\section*{Spinodal surface of a ternary regular solution film}

\textbf{Student:} You marked my stability test for the cubic TiN--ZrN--AlN coating as wrong, but I checked all three pairs.

\textbf{Lecturer:} Fix the model first. Let 1, 2, 3 denote TiN, ZrN, AlN, with mole fractions $x_i>0$ summing to one. The metal atoms mix at random, the nitrogen sublattice is full, pressure is fixed, and we include no strain, gradient or surface energy. With constant pair parameters $W_{ij}$, gas constant $R$ and temperature $T$, the Gibbs energy of mixing per mole of formula units is
\begin{equation}\label{eq:g}
g=h+RT\sum_i x_i\ln x_i,\qquad h=W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3 .
\end{equation}
``Stable'' will mean stable against small composition fluctuations. We assume $W_{12}=20$, $W_{13}=80$ and $W_{23}=120$ kJ/mol, so our numbers belong to the model. The film has $x_1=x_2=0.48$ and $x_3=0.04$ and is annealed at 1300 K.

\subsection*{The wrong attempt}

\textbf{Student:} I exchange $i$ for $j$ with the third fraction fixed. The curvature of $g$ is then $RT(1/x_i+1/x_j)-2W_{ij}$, which turns negative when $W_{ij}$ exceeds
\begin{equation}\label{eq:crit}
W_{ij}^{\mathrm c}=\frac{RT}{2}\left(\frac1{x_i}+\frac1{x_j}\right).
\end{equation}
At the middle of a binary edge this is $2RT$. I require a pair to exceed its own critical parameter before the film can unmix:
\begin{equation}\label{eq:wrong}
W_{ij}<W_{ij}^{\mathrm c}\ \text{for all three pairs}\quad\Longrightarrow\quad\text{stable}\qquad\text{(wrong)}.
\end{equation}
Here $W_{12}^{\mathrm c}=22.5$ kJ/mol and $W_{13}^{\mathrm c}=W_{23}^{\mathrm c}=146$ kJ/mol. All three pairs pass, so I call the film stable down to
\begin{equation}\label{eq:pair}
T_{\mathrm{pair}}=\max_{i<j}\frac{2W_{ij}x_ix_j}{R(x_i+x_j)}=1155\ \mathrm{K}.
\end{equation}

\subsection*{The symptom}

\textbf{Lecturer:} Split the film into equal halves with compositions $x_i\pm\epsilon v_i$, where $\sum_i v_i=0$. Odd powers of $\epsilon$ cancel, and the mean of $g$ changes by $\epsilon^2Q/2+O(\epsilon^4)$, with
\begin{equation}\label{eq:Q}
Q=RT\sum_i\frac{v_i^2}{x_i}+2\sum_{i<j}W_{ij}v_iv_j .
\end{equation}
Try $v=(2,-3,1)$, which gathers Ti and Al in one half and Zr in the other. It gives $Q=-77.0$ kJ/mol. Your stable film lowers its Gibbs energy by unmixing.

\textbf{Student:} Couldn't that be nucleation, with a barrier in between?

\textbf{Lecturer:} No. With $Q<0$, the energy falls for arbitrarily small $\epsilon$.

\subsection*{The faulty line}

\textbf{Student:} Then which of my three curvatures is false?

\textbf{Lecturer:} None. The fault is the implication \eqref{eq:wrong}: you tested three directions, and $Q$ must be positive in every direction. Substituting $v_1=-v_2-v_3$ gives $Q=av_2^2+2bv_2v_3+cv_3^2$, where
\begin{equation}
\begin{aligned}
a&=RT(1/x_1+1/x_2)-2W_{12},\\
c&=RT(1/x_1+1/x_3)-2W_{13},\\
b&=RT/x_1+W_{23}-W_{12}-W_{13}.
\end{aligned}
\end{equation}
Your tests say $a>0$, $c>0$ and $a+c-2b>0$, so they bound $b$ by the arithmetic mean of $a$ and $c$. Completing the square,
\begin{equation}
Q=a\left(v_2+\frac ba v_3\right)^2+\frac{ac-b^2}{a}\,v_3^2 ,
\end{equation}
shows that $|b|$ must stay below the geometric mean. Our $b=42.5$ kJ/mol lies between $\sqrt{ac}=25.9$ kJ/mol and $(a+c)/2=68.9$ kJ/mol.

\subsection*{The mended derivation}

\textbf{Lecturer:} At the stability limit $ac-b^2$ vanishes. Collect powers of $RT$ and use $x_1+x_2+x_3=1$:
\begin{equation}
ac-b^2=\frac{(RT)^2}{x_1x_2x_3}-2RT\left(\frac{W_{12}}{x_3}+\frac{W_{13}}{x_2}+\frac{W_{23}}{x_1}\right)+\Delta ,
\end{equation}
\begin{equation}
\Delta=2(W_{12}W_{13}+W_{12}W_{23}+W_{13}W_{23})-W_{12}^2-W_{13}^2-W_{23}^2 .
\end{equation}
Multiplying by $x_1x_2x_3$ gives the spinodal condition
\begin{equation}\label{eq:spin}
(RT)^2-2RT\,(W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3)+x_1x_2x_3\,\Delta=0 .
\end{equation}

\textbf{Student:} That has two roots. Which one counts?

\textbf{Lecturer:} By \eqref{eq:Q}, $Q$ rises with $T$ in every direction and is positive at high $T$. On cooling, stability is therefore lost at the larger root and is not regained. Where that root is positive, the spinodal surface is
\begin{equation}\label{eq:Ts}
RT_{\mathrm s}=h+\sqrt{h^2-x_1x_2x_3\,\Delta}\,.
\end{equation}

\subsection*{The size of the error}

\textbf{Lecturer:} Our film has $h=8.45$ kJ/mol and $T_{\mathrm s}=1498$ K, above the annealing temperature. Your limit is too low by 344 K, or 23\,\%. Alternatively, add AlN along $x_1=x_2$ at 1300 K. Equation \eqref{eq:spin} is first met at $x_3=0.0189$, whereas \eqref{eq:crit} allows $x_3=0.0498$, which is 2.6 times as much.

The spinodal $T_{\mathrm s}$ rises as soon as AlN is added, while your $T_{\mathrm{pair}}$ first falls and turns upward only at the kink where the ZrN--AlN pair takes over from TiN--ZrN. Both are plotted against $x_3$ along $x_1=x_2$, with $W_{12}=20$, $W_{13}=80$ and $W_{23}=120$ kJ/mol held fixed. Between the curves a film passes all three pair tests and is still unstable, and ours, at $x_3=0.04$ and 1300 K, lies there.

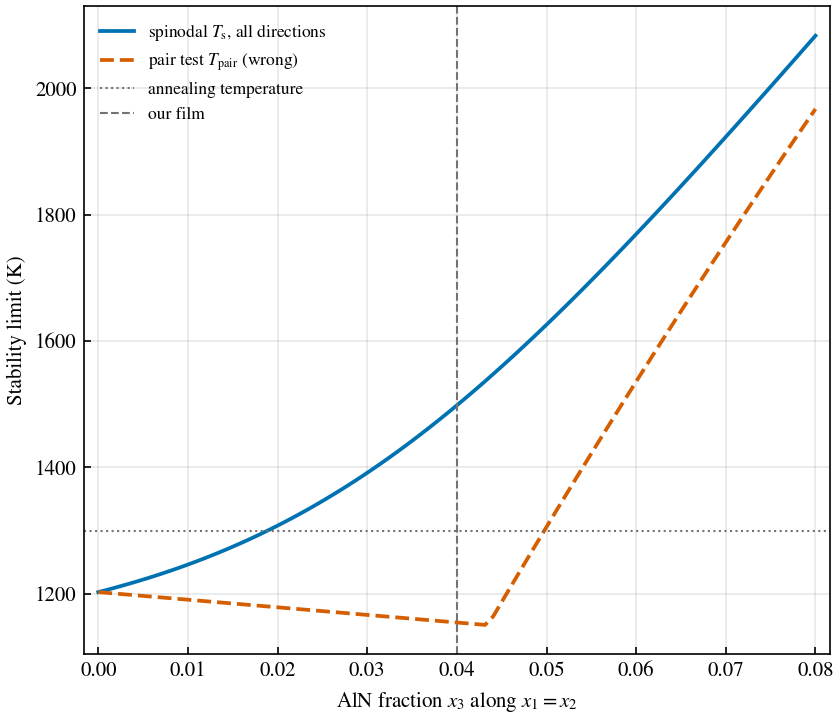

\textbf{Student:} Is that due to the unequal parameters, or just to the uneven composition?

\textbf{Lecturer:} Set all three parameters equal to $W>0$ and keep $x_1=x_2$. Then \eqref{eq:spin} becomes
\begin{equation}
(RT-Wx_1)(RT-3Wx_1x_3)=0 .
\end{equation}
For $x_3<1/3$ the larger root is $RT=Wx_1$, which agrees with \eqref{eq:pair}. At our composition the error disappears with equal parameters.

\textbf{Student:} Surely the whole triangle is safe if every $W_{ij}$ is below $2RT$?

\textbf{Lecturer:} Take a second model, with $W_{13}=W_{23}=3RT/2$ and $W_{12}=-3RT$ at the temperature considered. All three binary edges are stable throughout. Yet at $x=(1/4,1/4,1/2)$, with $v=(1,1,-2)$, equation \eqref{eq:Q} gives
\begin{equation}
Q=16RT-6RT-12RT=-2RT<0 .
\end{equation}
Components 1 and 2 attract each other and together separate from 3, opening a miscibility gap inside the triangle although none of the binaries has one.